\section{Setting and premises}

A Ni barrier film of thickness $h$ and density $\rho$ covers a pad of area $A$. A molten Sn-rich microbump of volume $V$ wets the whole pad and dissolves the film. Wanted: the time $t_f$ at which the film is gone, and the thickness above which it survives. The first attempt, in Section~\ref{sec:wrong}, is \textbf{wrong}: it takes the solubility at the melting point of the solder in place of that at the peak reflow temperature.

\paragraph{Conventions.}
Concentrations are masses of Ni per volume of liquid. $C(t)$ is the concentration in the bump, $C_0$ its initial value, $C_s(T)$ the solubility at absolute temperature $T$. The dissolved thickness is $x(t)$, with $x(0)=0$; the film is gone when $x=h$. The solder melts at $T_m$, and the peak reflow temperature is $T_p>T_m$. $R$ is the gas constant. Abbreviations:
\begin{equation}
L=\frac{V}{A},\qquad C_m=C_s(T_m),\qquad C_p=C_s(T_p).
\label{eq:abbr}
\end{equation}
For a cylindrical bump with the cross-section of its pad, $L$ is the bump height. We take $0\le C_0<C_m$.

\paragraph{Premises.}
\begin{itemize}
\item[(P1)] The liquid has uniform concentration and temperature. $V$ and $A$ are constant. Ni enters the liquid from the film and has no other source or sink.
\item[(P2)] The film recedes evenly. The mass flux from film to liquid obeys the Nernst--Brunner law
\begin{equation}
J=\rho\,\frac{dx}{dt}=k\,[\,C_s(T)-C\,],
\label{eq:flux}
\end{equation}
where $T$ is the current temperature and the transfer coefficient $k>0$ is independent of $C$ and $x$.
\item[(P3)] The bump is brought to $T_p$ at $t=0$ and held there. Nothing dissolves before $t=0$. Section~\ref{sec:profile} lifts this premise.
\item[(P4)] No intermetallic compound forms, at the interface or in the liquid. $C_s$ is the concentration in equilibrium with the film. ``Survives'' thus means survives dissolution, apart from compound formation.
\item[(P5)] Ni in the liquid is an ideal dilute solute, with constant molar enthalpy of solution $Q>0$ and constant standard entropy of solution $\Delta S$.
\end{itemize}

\paragraph{Solubility.}
By (P5), the molar chemical potential of Ni in the liquid exceeds that in the film by
\begin{equation}
\Delta\mu=Q-T\,\Delta S+RT\ln\frac{C}{C_{\mathrm{ref}}},
\label{eq:mu}
\end{equation}
with $C_{\mathrm{ref}}$ the concentration of the standard state. Saturation means $\Delta\mu=0$, so $C_s=C_{\mathrm{ref}}\exp(\Delta S/R-Q/RT)$. Divide by the same expression at $T_m$ to get the van 't Hoff form:
\begin{equation}
C_s(T)=C_m\exp\left[\frac{Q}{R}\left(\frac{1}{T_m}-\frac{1}{T}\right)\right].
\label{eq:sol}
\end{equation}
Subtracting the saturation condition from \eqref{eq:mu} gives
\begin{equation}
\Delta\mu=RT\ln\frac{C}{C_s(T)}.
\label{eq:mu2}
\end{equation}

\paragraph{Model system.}
The material parameters below are assumed round values. Every numerical result belongs to this model of a Ni film under a Sn-rich bump, not to the real metals.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Value & Status\\
\hline
Film density $\rho$ & 9000 kg/m$^3$ & assumed\\
Melting temperature $T_m$ & 500 K & assumed\\
Solubility at melting $C_m$ & 10 kg/m$^3$ & assumed\\
Enthalpy of solution $Q$ & 40 kJ/mol & assumed\\
Transfer coefficient $k$, at every $T$ & 2 $\mu$m/s & assumed\\
Film thickness $h$ & 40 nm & given\\
Volume per pad area $L$ & 30 $\mu$m & given\\
Initial Ni content $C_0$ & 2 kg/m$^3$ & given\\
Peak temperature $T_p$ & 530 K & given\\
Hold time at the peak $t_h$ & 40 s & given\\
\hline
\end{tabular}
\end{center}

\section{A wrong attempt}
\label{sec:wrong}

\textbf{This section contains a faulty line, and its conclusion is wrong.} The subscript $w$ marks its results.

Step 1. The mass lost by the film is the mass gained by the liquid:
\begin{equation}
\rho A\,x=V\,(C-C_0).
\tag{W1}\label{eq:w1}
\end{equation}

Step 2. Dissolution starts when the solder melts, so take the solubility at the melting point as the saturation value. Differentiate \eqref{eq:w1} and insert the flux:
\begin{equation}
\frac{dC_w}{dt}=\frac{k}{L}\,(C_m-C_w).
\tag{W2}\label{eq:w2}
\end{equation}

Step 3. Integrate from $C_w(0)=C_0$, with the time constant $\tau=L/k=V/(kA)$:
\begin{equation}
C_w(t)=C_m-(C_m-C_0)\,e^{-t/\tau}.
\tag{W3}\label{eq:w3}
\end{equation}

Step 4. Convert to thickness by \eqref{eq:w1}:
\begin{equation}
x_w(t)=h_m\left(1-e^{-t/\tau}\right),\qquad h_m=\frac{L\,(C_m-C_0)}{\rho}.
\tag{W4}\label{eq:w4}
\end{equation}

Step 5. Set $x_w=h$. A solution exists for $h<h_m$:
\begin{equation}
t_w=-\tau\ln\left(1-\frac{h}{h_m}\right).
\tag{W5}\label{eq:w5}
\end{equation}

Numbers: $\tau=15$~s and $h_m=26.7$~nm. Then $h/h_m=1.50$, the argument of the logarithm is negative, and $x_w=h$ has no solution.

\textbf{Wrong answer:} the bump saturates before the film is used up. The hold removes 24.8 nm and leaves 15.2 nm. However long the hold, 13.3 nm remain, so the barrier survives indefinitely.

\section{The symptom}
\label{sec:symptom}

Three checks pass and so do not reveal the fault: the units agree in every line, $x_w(0)=0$, and mass is conserved through \eqref{eq:w1}. Two further checks fail.

\paragraph{The peak temperature is missing from the answer.}
The limiting loss $h_m$ contains no $T_p$. The attempt predicts the same final loss for a hold just above melting and for a much hotter one. A temperature dependence of $k$ would not repair this, since $k$ does not occur in $h_m$. Yet the capacity of the liquid for Ni rises with temperature. From \eqref{eq:sol},
\begin{equation}
\frac{d\ln C_s}{dT}=\frac{Q}{RT^2}>0,
\label{eq:slope}
\end{equation}
which is 1.92 per cent per kelvin at $T_m$. A final loss set by saturation has to rise with the temperature of the hold.

\paragraph{The claimed final state is not at rest.}
The attempt ends with solid Ni in contact with a liquid of concentration $C_m$ at temperature $T_p$. A final state needs $\Delta\mu=0$ and $J=0$. Insert this state into \eqref{eq:mu2} and use \eqref{eq:sol}:
\begin{equation}
\Delta\mu=RT_p\ln\frac{C_m}{C_p}
=-QT_p\left(\frac{1}{T_m}-\frac{1}{T_p}\right)
=-Q\,\frac{T_p-T_m}{T_m}.
\label{eq:resmu}
\end{equation}
In the model $\Delta\mu=-2.40$~kJ/mol. The sign is negative: moving more Ni into the liquid lowers the Gibbs energy. Insert the same state into \eqref{eq:flux}:
\begin{equation}
\frac{dx}{dt}=\frac{k\,(C_p-C_m)}{\rho}>0.
\label{eq:resv}
\end{equation}
With $C_p=17.2$~kg/m$^3$ from \eqref{eq:sol}, the film that was declared stable is still receding at 1.61 nm/s. The supposedly saturated bump holds 58.0 per cent of the Ni it can hold.

Both residuals, \eqref{eq:resmu} and \eqref{eq:resv}, vanish at $T_p=T_m$. That locates the fault in the temperature at which the solubility was taken.

\section{The faulty line}

The faulty line is \eqref{eq:w2}. The flux law \eqref{eq:flux} calls for the solubility at the current temperature, which by (P3) is $T_p$. The line should read
\begin{equation}
\frac{dC}{dt}=\frac{k}{L}\,(C_p-C)
=\frac{k}{L}\,(C_m-C)+\frac{k}{L}\,(C_p-C_m).
\label{eq:ode}
\end{equation}
The attempt drops the last term, which is positive and constant in time. The balance \eqref{eq:w1} is correct. Lines \eqref{eq:w3} to \eqref{eq:w5} follow correctly from \eqref{eq:w2} and inherit its fault.

The melting point decides whether a liquid is present. In \eqref{eq:sol} it serves as a reference point, and any other temperature $T_1$ of the liquid serves equally:
\begin{equation}
C_s(T)=C_s(T_1)\exp\left[\frac{Q}{R}\left(\frac{1}{T_1}-\frac{1}{T}\right)\right].
\label{eq:ref}
\end{equation}
A solubility quoted at $T_m$ is therefore an input to \eqref{eq:sol}, to be carried to $T_p$ before it enters the flux.

\section{The mended derivation}

\subsection{Hold at the peak temperature}

Keep the mass balance \eqref{eq:w1}. Solve \eqref{eq:ode} with $C(0)=C_0$ and the same $\tau=L/k$:
\begin{equation}
C(t)=C_p-(C_p-C_0)\,e^{-t/\tau}.
\label{eq:C}
\end{equation}
The dissolved thickness is
\begin{equation}
x(t)=h_p\left(1-e^{-t/\tau}\right),\qquad
h_p=\frac{V\,(C_p-C_0)}{\rho A}.
\label{eq:x}
\end{equation}
Both hold as long as some film is left. By the mass balance, the film is used up when the concentration reaches
\begin{equation}
C_f=C_0+\frac{\rho h}{L}.
\label{eq:Cf}
\end{equation}
The liquid reaches $C_f$ in finite time if $C_f<C_p$, which is the same as $h<h_p$. In that case separate the variables in \eqref{eq:ode}:
\begin{equation}
t_f=\tau\int_{C_0}^{C_f}\frac{dC}{C_p-C}
=\tau\ln\frac{C_p-C_0}{C_p-C_f}
=-\tau\ln\left(1-\frac{h}{h_p}\right).
\label{eq:int}
\end{equation}
Written out, under (P1) to (P5):
\begin{equation}
\boxed{\,t_f=-\frac{V}{kA}\,\ln\left[1-\frac{\rho hA}{V\,\bigl(C_s(T_p)-C_0\bigr)}\right]\,}
\label{eq:tf}
\end{equation}
If instead
\begin{equation}
h>h_p=\frac{V\,\bigl(C_s(T_p)-C_0\bigr)}{\rho A},
\label{eq:crit}
\end{equation}
then $x(t)<h_p<h$ at all times. The film survives indefinitely, apart from compound formation, and its thickness tends to $h-h_p$. At $h=h_p$ the thickness tends to zero without reaching it in finite time.

\paragraph{Checks.}
The threshold $h_p$ rises with $T_p$ through $C_p$. For a surviving film $C\to C_p$, so $\Delta\mu\to0$ by \eqref{eq:mu2} and $J\to0$ by \eqref{eq:flux}. Both symptoms are gone.

\paragraph{Thin films.}
Expand the logarithm for $h<h_p$:
\begin{equation}
t_f=\tau\sum_{n=1}^{\infty}\frac{1}{n}\left(\frac{h}{h_p}\right)^{n}
=\frac{\rho h}{k\,(C_p-C_0)}\left(1+\frac{h}{2h_p}+\cdots\right).
\label{eq:series}
\end{equation}
The leading term is the thickness divided by the initial recession speed, and it does not contain $V$. The further terms are positive: Ni accumulating in the bump slows the dissolution.

\paragraph{Critical peak temperature.}
The film vanishes in a sufficiently long hold if $C_s(T_p)>C_f$. For $C_f>C_m$, set $C_s(T_c)=C_f$ in \eqref{eq:sol}:
\begin{equation}
\frac{1}{T_c}=\frac{1}{T_m}-\frac{R}{Q}\ln\frac{C_f}{C_m}.
\label{eq:Tc}
\end{equation}
Provided the right side is positive, the film survives for $T_p<T_c$ and has a finite lifetime for $T_p>T_c$.

\subsection{Any temperature profile}
\label{sec:profile}

Replace (P3) by a profile with $T_m\le T(t)\le T_p$. Let \eqref{eq:flux} hold for either sign of $J$, so that $x$ is the net loss, and allow $k$ to vary with temperature. Define the reduced time
\begin{equation}
s(t)=\frac{1}{L}\int_0^t k\,dt'.
\label{eq:s}
\end{equation}
The rate equation becomes $dC/ds=C_s-C$, with $C_s$ now a function of $s$. Multiply by $e^{s}$ and integrate:
\begin{equation}
C(s)=C_0\,e^{-s}+\int_0^s e^{-(s-s')}\,C_s(s')\,ds'.
\label{eq:conv}
\end{equation}
The kernel is positive and its integral is $1-e^{-s}$. By \eqref{eq:slope}, $C_m\le C_s(s')\le C_p$. Insert each bound into \eqref{eq:conv} and use the mass balance. As long as film remains,
\begin{equation}
h_m\left(1-e^{-s}\right)\le x\le h_p\left(1-e^{-s}\right).
\label{eq:bounds}
\end{equation}
The peak solubility gives an upper bound on the loss, so \eqref{eq:crit} guarantees survival for every such profile. The melting-point solubility gives a lower bound on the loss. The attempt thus used the smallest possible loss as if it were the largest.

\section{Size of the error}

\subsection{The film of the model}

The solubility rises from 10 kg/m$^3$ at $T_m$ to 17.2 kg/m$^3$ at $T_p$, a factor of 1.72. Dissolving the whole film takes $C_f=14$~kg/m$^3$. This lies between the two solubilities, so the slip reverses the verdict.

\begin{center}
\begin{tabular}{lll}
\hline
 & Wrong attempt & Mended\\
\hline
Solubility used (kg/m$^3$) & 10.0 & 17.2\\
Initial recession speed (nm/s) & 1.78 & 3.39\\
Threshold thickness (nm) & 26.7 & 50.8\\
Thickness needed to outlast the hold (nm) & 24.8 & 47.3\\
Film left after the hold (nm) & 15.2 & 0\\
Survival time (s) & $\infty$ & 23.2\\
\hline
\end{tabular}
\end{center}

The thickness needed to outlast the hold is \eqref{eq:w4} or \eqref{eq:x} evaluated at $t_h$. The 40 nm film is gone after 23.2 s, and the layer beneath it lies open to liquid solder for the remaining 16.8 s of the hold. By \eqref{eq:Tc}, indefinite survival of this film would need a peak below $T_c=518.1$~K; the given peak is 11.9 K higher.

The dissolved thickness is plotted against time for the mended result \eqref{eq:x} and the wrong attempt \eqref{eq:w4}, with $T_p=530$~K, $L=30$~$\mu$m and $C_0=2$~kg/m$^3$. Both curves have the time constant $\tau=15$~s, but the wrong one levels off at $h_m=26.7$~nm, short of the film thickness $h=40$~nm, while the mended one reaches $h$ at $t_f=23.2$~s. Its continuation beyond $t_f$, towards $h_p=50.8$~nm, applies only to a thicker film.

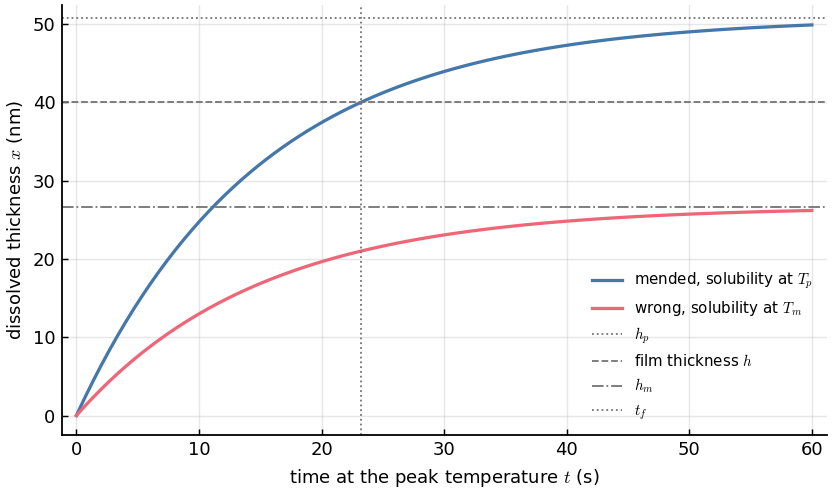

\subsection{Error in the threshold}

Define the error factor
\begin{equation}
r=\frac{h_p}{h_m}=\frac{C_p-C_0}{C_m-C_0}>1.
\label{eq:r}
\end{equation}
Since \eqref{eq:w4} and \eqref{eq:x} share the same $\tau$, the true loss is $r$ times the attempt's loss at every time up to $t_f$. In the model $r=1.90$, and the attempt's threshold is too low by 47.5 per cent of the true one. The absolute shortfall,
\begin{equation}
h_p-h_m=\frac{L\,(C_p-C_m)}{\rho},
\label{eq:gap}
\end{equation}
is 24.1 nm and is independent of $C_0$. The factor $r$ does depend on $C_0$:
\begin{equation}
\frac{\partial r}{\partial C_0}=\frac{C_p-C_m}{(C_m-C_0)^2}>0.
\label{eq:dr}
\end{equation}
It equals 1.72 for Ni-free solder and 4.62 for $C_0=8$~kg/m$^3$, and it diverges as $C_0\to C_m$. In that limit the attempt predicts no loss at all, while the liquid at $T_p$ can still take up the thickness \eqref{eq:gap}.

A film made just as thick as the attempt's threshold, $h=h_m$, lasts
\begin{equation}
t_f=-\tau\ln\left(1-\frac{1}{r}\right)=\tau\ln\frac{C_p-C_0}{C_p-C_m},
\label{eq:tsafe}
\end{equation}
which is 11.2 s in the model, less than the hold time.

\subsection{Error in the survival time}

There are three ranges of thickness.

\begin{enumerate}
\item $h<h_m$. Both times are finite. Put $y=h/h_p$, so that $h/h_m=ry$. Then
\begin{equation}
\frac{t_w}{t_f}=\frac{\ln(1-ry)}{\ln(1-y)}
=\frac{\sum_{n\ge1}r^n y^n/n}{\sum_{n\ge1}y^n/n}>r,
\label{eq:ratio}
\end{equation}
because $r^n>r$ for $n\ge2$. The ratio tends to $r$ as $h\to0$ and diverges as $h\to h_m$. The attempt overstates the lifetime throughout this range.
\item $h_m\le h<h_p$. The attempt predicts indefinite survival, but the film vanishes at the finite time \eqref{eq:tf}.
\item $h\ge h_p$. Both calculations predict survival. The attempt overstates the final thickness by \eqref{eq:gap}.
\end{enumerate}

Values for the model, with all other inputs unchanged:

\begin{center}
\begin{tabular}{lllll}
\hline
$h$ (nm) & Range & $t_w$ (s), wrong & $t_f$ (s) & $t_w/t_f$\\
\hline
10 & 1 & 7.05 & 3.29 & 2.14\\
20 & 1 & 20.8 & 7.51 & 2.77\\
25 & 1 & 41.6 & 10.2 & 4.09\\
40 & 2 & $\infty$ & 23.2 & $\infty$\\
60 & 3 & $\infty$ & $\infty$ & --\\
\hline
\end{tabular}
\end{center}

Both thresholds are proportional to $L$. For a fixed film, range 2 is therefore a range of bump sizes:
\begin{equation}
\frac{\rho h}{C_p-C_0}<L\le\frac{\rho h}{C_m-C_0}.
\label{eq:Lrange}
\end{equation}
For the 40 nm film the verdict is reversed for $L$ between 23.6 and 45 $\mu$m. A smaller bump saturates before the film is used up. A larger one consumes the film in both calculations.

\subsection{Dependence on the peak temperature}

The attempt gives $h_m=26.7$~nm and indefinite survival of the 40 nm film at every peak temperature. Equations \eqref{eq:sol}, \eqref{eq:x} and \eqref{eq:tf} give:

\begin{center}
\begin{tabular}{lllll}
\hline
$T_p$ (K) & $C_p$ (kg/m$^3$) & $h_p$ (nm) & $r$ & $t_f$ (s)\\
\hline
510 & 12.1 & 33.6 & 1.26 & $\infty$\\
520 & 14.5 & 41.6 & 1.56 & 48.9\\
530 & 17.2 & 50.8 & 1.90 & 23.2\\
550 & 24.0 & 73.3 & 2.75 & 11.8\\
\hline
\end{tabular}
\end{center}

The first row lies below $T_c$, and the film survives. In the second its lifetime is finite but longer than the hold. In the last two it vanishes during the hold. Since $k$ is the same in all rows, the whole trend comes from the solubility.

\subsection{With a heating ramp}

Let the temperature rise linearly from $T_m$ at $t=0$ to $T_p$ at $t_r=15$~s, and let the hold follow. The bump now does start dissolving the film at the melting point. With constant $k$, $s=t/\tau$. Since $t_r<t_f$, the upper bound in \eqref{eq:bounds} shows that the film outlasts the ramp.

Numerical integration of \eqref{eq:conv} with the solubility \eqref{eq:sol} gives the concentration at the end of the ramp, $C_r=9.56$~kg/m$^3$. The corresponding loss is 25.2 nm, between the bounds 16.9 nm and 32.1 nm of \eqref{eq:bounds}. For the hold, apply \eqref{eq:int} with $C_r$ as the starting concentration and the same $C_f$:
\begin{equation}
t_f^{\mathrm{ramp}}=t_r+\tau\ln\frac{C_p-C_r}{C_p-C_f}.
\label{eq:ramp}
\end{equation}
The film is gone 27.9 s after melting, which is 12.9 s into the 40 s hold. Counted from melting, the ramp lengthens its life by 4.72 s, where the wrong attempt predicted indefinite survival.